**Exercise.** Thermal ripples stiffen a free crystalline sheet, because a bend that crosses them must also stretch it. The figure shows this effect for classical sheets without tension. Rough values of the bare bending rigidity $\kappa$ and the two-dimensional Young modulus $Y$ serve as input. The thermal length $\ell$ is the bend wavelength at which the first correction equals $\kappa$.

Now take two hypothetical plates of the same homogeneous material at 300 K. Plate A lies on the 10 nm line of panel (b), at $Y=100$ N/m. Plate B is twice as thick. For such plates of thickness $h$, $\kappa\propto h^3$ and $Y\propto h$.

1. Find from the grey lines how $\ell$ depends on $\kappa$ and $Y$.
2. At what wavelength has the effective rigidity $\kappa_R$ of plate B doubled, according to the screening theory? Use no formula for $\ell$ beyond your result from part 1.
3. Check your answer with the graphene data.

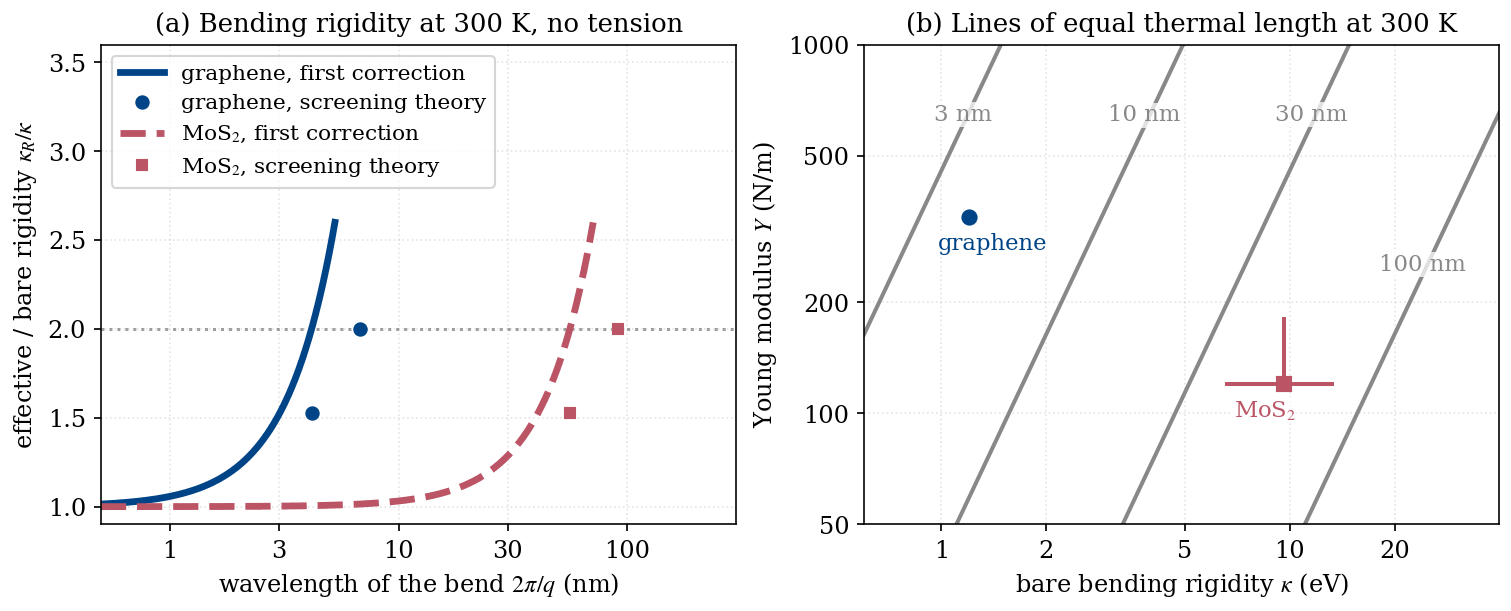

**Solution.**

**1.** Follow the 10 nm line from the bottom of panel (b) to the top. $Y$ grows by a factor of 20, while $\kappa$ goes from about 1.1 to 4.9 eV, a factor of about 4.5. Since $4.5^2\approx20$, a line of equal length obeys $Y\propto\kappa^2$, so $\ell$ depends only on $\kappa/\sqrt Y$. Along the bottom edge, going from the 10 nm line to the 100 nm line multiplies $\kappa$ by ten. Hence

$$\ell\propto\frac{\kappa}{\sqrt Y}.$$

The two powers of $\kappa$ in $Y/\kappa^2$ have separate origins: a stiffer sheet has smaller ripples, and their contribution is compared with a larger bare rigidity.

**2.** Doubling the thickness multiplies $\ell$ by $2^3/\sqrt2\approx5.7$, so plate B has $\ell\approx57$ nm. In panel (a), the dashed curve crosses the dotted line at almost this wavelength. Plate B therefore shares its thermal length with MoS₂, although both its moduli are larger.

In this model $\kappa_R/\kappa$ depends only on the wavelength divided by $\ell$. The MoS₂ data then serve for plate B as well, and the salmon square on the dotted line gives the answer: about 90 nm.

**3.** On the dotted line, the blue point lies at a wavelength about 1.6 times that of the solid curve. The same factor applied to plate B gives $1.6\times57\approx91$ nm, in agreement with part 2. The first correction is as large as the bare rigidity here, so it cannot be trusted for the exact doubling wavelength; the screening theory is itself approximate. The scaling between sheets doesn't depend on that choice.

For homogeneous plates the law becomes $\ell\propto h^3/\sqrt h=h^{5/2}$. Thickening raises the stretching stiffness too, yet it pushes thermal stiffening to much longer bends.